# Stress-free temperature fields in a growing crystal

**The claim.** Consider a free, simply connected crystal with uniform isotropic thermal expansion. Its thermal stress vanishes everywhere if and only if the temperature is linear in Cartesian coordinates, a constant term included:

$$T(\mathbf x)=T_0+\mathbf G\cdot\mathbf x .$$

A uniform axial gradient alone therefore causes no thermal stress.

**Notation.** Repeated indices are summed from 1 to 3, and a comma marks a derivative, $u_{i,j}=\partial u_i/\partial x_j$. Tension is positive. The displacement $\mathbf u$ gives the small strain $\varepsilon_{ij}=\tfrac12(u_{i,j}+u_{j,i})$. The thermal strain is $\theta\,\delta_{ij}$ with $\theta=\alpha(T-T_{\rm ref})$ and constant $\alpha>0$. Linear elasticity reads

$$\varepsilon_{ij}=s_{ijkl}\sigma_{kl}+\theta\,\delta_{ij},\tag{1}$$

where the compliance $s_{ijkl}$ is positive definite and may be anisotropic.

**On "free".** There is no body force, no inertia and no surface traction:

$$\sigma_{ij,j}=0\ \text{inside},\qquad \sigma_{ij}n_j=0\ \text{on the surface}.$$

**On "vanishes".** Put $\sigma_{ij}=0$ in (1). What remains is $\varepsilon_{ij}=\theta\delta_{ij}$: each small cube of crystal changes its size and keeps its shape. The question is which size fields $\theta$ let the cubes fit together.

## First derivation: integrate the displacement

**From strain back to displacement.** Write out the three strain gradients on the right and use the symmetry of second derivatives. Four of the six terms cancel, which leaves

$$u_{i,jk}=\varepsilon_{ij,k}+\varepsilon_{ik,j}-\varepsilon_{jk,i}.$$

For zero stress this becomes

$$u_{i,jk}=\theta_{,k}\delta_{ij}+\theta_{,j}\delta_{ik}-\theta_{,i}\delta_{jk}.\tag{2}$$

**The step that forces linearity.** Differentiate (2) with respect to $x_l$. The result must not change when $k$ and $l$ are exchanged. The terms with $\delta_{ij}$ cancel, and

$$\theta_{,jl}\delta_{ik}-\theta_{,il}\delta_{jk}-\theta_{,jk}\delta_{il}+\theta_{,ik}\delta_{jl}=0 .$$

Set $i=k$ and sum. The four terms give $3\theta_{,jl}$, $-\theta_{,jl}$, $-\theta_{,jl}$ and $\delta_{jl}\nabla^2\theta$, so

$$\theta_{,jl}+\delta_{jl}\nabla^2\theta=0 .$$

Now set $j=l$ and sum: $4\nabla^2\theta=0$. Put this back, and every second derivative vanishes, $\theta_{,jl}=0$. The gradient of $\theta$ is then a constant vector $\mathbf g$ throughout the connected crystal, and

$$\theta=\theta_0+\mathbf g\cdot\mathbf x .$$

Since $\alpha$ is constant, $T$ is linear, with $\mathbf G=\mathbf g/\alpha$. This proves "only if".

**The converse needs a displacement.** For linear $\theta$ the right side of (2) is constant. Two integrations give, up to a rigid motion,

$$u_i=\theta_0x_i+(\mathbf g\cdot\mathbf x)\,x_i-\tfrac12 g_i\,x_kx_k.\tag{3}$$

Its gradient is

$$u_{i,j}=(\theta_0+\mathbf g\cdot\mathbf x)\delta_{ij}+g_jx_i-g_ix_j .$$

The last two terms are antisymmetric. They are a local rotation and drop out of the strain, which leaves $\varepsilon_{ij}=\theta\delta_{ij}$. By (1) the stress is zero, and zero stress satisfies equilibrium and the free-surface condition.

**Why this is the crystal's own state.** Kirchhoff's uniqueness theorem applies to a linear elastic body with positive definite stiffness and prescribed loads: the stress is unique. The zero stress just found is therefore the stress in the crystal. This proves "if".

## Second derivation: virtual work

**One identity.** Let $\tau_{ij}$ be a smooth symmetric stress field with $\tau_{ij,j}=0$ inside and zero traction on the surface. For any smooth vector field $\mathbf w$, the divergence theorem gives

$$\int\tau_{ij}w_{i,j}\,dV=\oint\tau_{ij}n_jw_i\,dS-\int\tau_{ij,j}w_i\,dV=0.\tag{4}$$

Such a field $\tau_{ij}$ is called self-equilibrated.

**"If": the moments of the stress.** The thermal stress $\sigma_{ij}$ of a free crystal is self-equilibrated. Three choices of $\mathbf w$ in (4) suffice.

- $w_i=x_i$ gives $\int\sigma_{ii}\,dV=0$.
- $w_i=x_kx_i$, with $k$ fixed, gives $\int(\sigma_{ik}x_i+x_k\sigma_{ii})\,dV=0$.
- $w_i=\tfrac12\delta_{ik}x_mx_m$ gives $\int\sigma_{kj}x_j\,dV=0$.

Subtract the third line from the second, using the symmetry of $\sigma_{ij}$. The result is $\int x_k\sigma_{ii}\,dV=0$ for each $k$. The trace of the stress is thus orthogonal to every linear function of position.

**"If": the energy.** Choose $\mathbf w=\mathbf u$, the actual displacement, and insert (1):

$$\int\sigma_{ij}s_{ijkl}\sigma_{kl}\,dV=-\int\theta\,\sigma_{ii}\,dV.\tag{5}$$

For linear $\theta$ the right side is zero by the moment relations. The integrand on the left is nonnegative and vanishes where the stress vanishes and nowhere else. Hence $\sigma_{ij}=0$ throughout.

**"Only if": probe with a local stress.** Suppose $\sigma_{ij}=0$, so that $\varepsilon_{ij}=\theta\delta_{ij}$. Equation (4) with $\mathbf w=\mathbf u$ then states

$$\int\theta\,\tau_{ii}\,dV=0$$

for every self-equilibrated $\tau_{ij}$. Take a smooth function $\chi(x,y,z)$ that is zero outside a small ball inside the crystal, and set

$$\tau_{xx}=\chi_{,yy},\qquad \tau_{yy}=\chi_{,xx},\qquad \tau_{xy}=-\chi_{,xy},$$

with all components containing $z$ equal to zero. Equilibrium holds because $\chi_{,yyx}-\chi_{,xyy}=0$ and $-\chi_{,xyx}+\chi_{,xxy}=0$. Two integrations by parts give

$$0=\int\theta\,(\chi_{,xx}+\chi_{,yy})\,dV=\int\chi\,(\theta_{,xx}+\theta_{,yy})\,dV .$$

Since $\chi$ and the ball are arbitrary, $\theta_{,xx}+\theta_{,yy}=0$ at each interior point.

**Three planes, then all directions.** The same probe in the other two coordinate planes gives $\theta_{,yy}+\theta_{,zz}=0$ and $\theta_{,zz}+\theta_{,xx}=0$. Add the first and third equations and subtract the second: $2\theta_{,xx}=0$. Likewise $\theta_{,yy}=\theta_{,zz}=0$. The axes were arbitrary, so the second derivative vanishes along every direction. Along the bisector of $x$ and $y$ it equals $\tfrac12(\theta_{,xx}+2\theta_{,xy}+\theta_{,yy})$, hence $\theta_{,xy}=0$. The other mixed derivatives vanish in the same way, and $\theta$ is linear on the connected crystal.

## What each route assumes

**Common premises.** Both routes use small strains, the linear law (1), constant isotropic $\alpha$, a free connected body and a single-valued displacement. Neither includes plastic strain or any other source of misfit. The compliance may vary with position, for instance through the local temperature, because no step differentiates it.

**First route.** It needs $\mathbf u$ three times and $\theta$ twice continuously differentiable, so that derivatives may be exchanged. Its "only if" part makes no use of surface conditions. Its "if" part rests on Kirchhoff's theorem and so on positive definite stiffness.

**Second route.** It needs a surface to which the divergence theorem applies, and fields smooth enough for (4) and for two integrations by parts. Positive definiteness enters at (5). No uniqueness theorem is called upon, because (5) acts on the actual stress.

**On "simply connected".** Neither route contracts a loop inside the crystal. A through-hole leaves both proofs intact as long as $\mathbf u$ is single-valued around it, and (3) is single-valued in any body. Simple connectivity is needed if one starts from local compatibility of the strain and must infer a single-valued displacement from it.

**On "uniform expansion".** If $\alpha$ depends on temperature, the thermal strain is $\theta=\int_{T_{\rm ref}}^{T}\alpha(T')\,dT'$, and both proofs require this $\theta$ to be linear. For $T=T_0+Gz$ one finds $\theta_{,zz}=G^2\,d\alpha/dT$. A uniform gradient then leaves the crystal stress-free if and only if $\alpha$ is constant over the temperatures present or $G=0$.

**On steady heat flow.** The field $T=c\,(z^2-\tfrac12x^2-\tfrac12y^2)$ obeys $\nabla^2T=0$, yet its second derivatives are $-c$, $-c$ and $2c$. For $c\neq0$ it causes stress. Laplace's equation is thus weaker than linearity.

## The silicon ingot with a parabolic radial profile

**The field.** Let $z$ be the ingot axis, $r^2=x^2+y^2$, $R$ the radius and $D$ the temperature drop from axis to surface:

$$T=T_a+Gz-D\,\frac{r^2}{R^2}.$$

Here $T_{,xx}=T_{,yy}=-2D/R^2$, so a free ingot is stressed whenever $D\neq0$. Take $T_{\rm ref}=T_a$. The equations are linear, so the stresses of the two parts of $\theta$ add, and the part $\alpha Gz$ contributes zero.

**What the axial gradient does instead.** With $\mathbf g=\alpha G\hat{\mathbf z}$ and $\theta_0=0$, equation (3) gives

$$u_x=\alpha Gzx,\qquad u_y=\alpha Gzy,\qquad u_z=\tfrac12\alpha G(z^2-r^2).$$

The cylinder becomes slightly conical and its flat cross-sections become dished, by $\tfrac12\alpha GR^2$ between centre and rim. Take $R=$ 100 mm, $G=$ 1 K/mm and the compiled expansion coefficient 2.6 ppm/K (Kaye and Laby Online, at 293 K), held constant over the ingot as a model assumption. The dishing is 13 µm, at zero stress.

**What the parabola does.** Model a long ingot with a [001] axis and with $x$, $y$ along the other cube axes. The side is free, the ends carry no resultant force or moment, and $\varepsilon_{zz}=e$ is constant. With the cubic compliances $s_{11}$, $s_{12}$, $s_{44}$ (the last for engineering shear, $2\varepsilon_{xy}=s_{44}\sigma_{xy}$) and $\theta_r=-\alpha Dr^2/R^2$, equation (1) gives

$$\sigma_{zz}=\frac{e-\theta_r-s_{12}(\sigma_{xx}+\sigma_{yy})}{s_{11}} .$$

Eliminate $\sigma_{zz}$ from the in-plane strains:

$$\varepsilon_{xx}=\beta_{11}\sigma_{xx}+\beta_{12}\sigma_{yy}+\Big(1-\frac{s_{12}}{s_{11}}\Big)\theta_r+\frac{s_{12}}{s_{11}}e,$$

with $\beta_{11}=s_{11}-s_{12}^2/s_{11}$ and $\beta_{12}=s_{12}-s_{12}^2/s_{11}$. Exchange $x$ and $y$ for $\varepsilon_{yy}$.

**One unknown is enough.** Set $\sigma_{xx}=F_{,yy}$, $\sigma_{yy}=F_{,xx}$, $\sigma_{xy}=-F_{,xy}$. The compatibility condition $\varepsilon_{xx,yy}+\varepsilon_{yy,xx}=2\varepsilon_{xy,xy}$ becomes

$$\beta_{11}(F_{,xxxx}+F_{,yyyy})+(2\beta_{12}+s_{44})F_{,xxyy}=-\Big(1-\frac{s_{12}}{s_{11}}\Big)\nabla^2\theta_r .$$

Try $F=P(R^2-r^2)^2/(8R^2)$. This $F$ and its gradient vanish at $r=R$, so the side is free. Its fourth derivatives are constants, as is $\nabla^2\theta_r=-4\alpha D/R^2$, and the equation fixes

$$P=\frac{4\alpha D\,(1-s_{12}/s_{11})}{6\beta_{11}+2\beta_{12}+s_{44}} .$$

The in-plane stresses, with $\varphi$ the azimuth, are

$$\sigma_{rr}=-\frac P2\Big(1-\frac{r^2}{R^2}\Big),\qquad \sigma_{\varphi\varphi}=\frac P2\Big(\frac{3r^2}{R^2}-1\Big),\qquad \sigma_{r\varphi}=0 .$$

Their sum $P(2r^2/R^2-1)$ averages to zero over the cross-section. Zero axial force then requires $e=-\alpha D/2$, and

$$\sigma_{zz}=Q\Big(\frac{2r^2}{R^2}-1\Big),\qquad Q=\frac{\alpha D-2s_{12}P}{2s_{11}} .$$

**Numbers for the model.** Take $D=$ 20 K and the compiled stiffnesses $C_{11}=$ 165.64 GPa, $C_{12}=$ 63.94 GPa and $C_{44}=$ 79.51 GPa (Oses 2018, temperature not stated), also held constant. The compliances follow from

$$s_{11}=\frac{C_{11}+C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{12}=\frac{-C_{12}}{(C_{11}-C_{12})(C_{11}+2C_{12})},\quad s_{44}=\frac1{C_{44}} .$$

| Stress in MPa | Axis | Surface |
|---|---|---|
| radial | −2.68 | 0 |
| hoop | −2.68 | 5.35 |
| axial | −4.87 | 4.87 |

The hotter core is compressed and the surface is pulled, along both the hoop and the axis. No entry depends on $G$.

Where between axis and surface does compression give way to tension? The three stresses are plotted against $r$ for $R=$ 100 mm, $D=$ 20 K and the compiled constants above. The hoop stress changes sign at $r=$ 57.7 mm and the axial stress at $r=$ 70.7 mm, while the radial stress stays compressive and fades to zero at the surface.

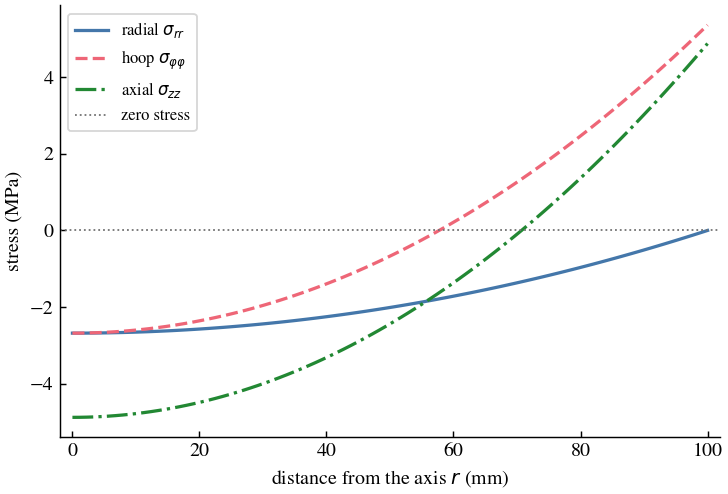

**The energy identity as a check.** The end stresses do no net work, because $u_z$ is uniform over each end and the axial force is zero. Equation (5) therefore holds per unit length, and its right side is

$$-\int\theta_r\,\sigma_{ii}\,dA=\frac{\pi R^2}{6}\,\alpha D\,(P+Q).$$

This is twice the elastic energy per unit length. It vanishes with $D$, whatever the axial gradient.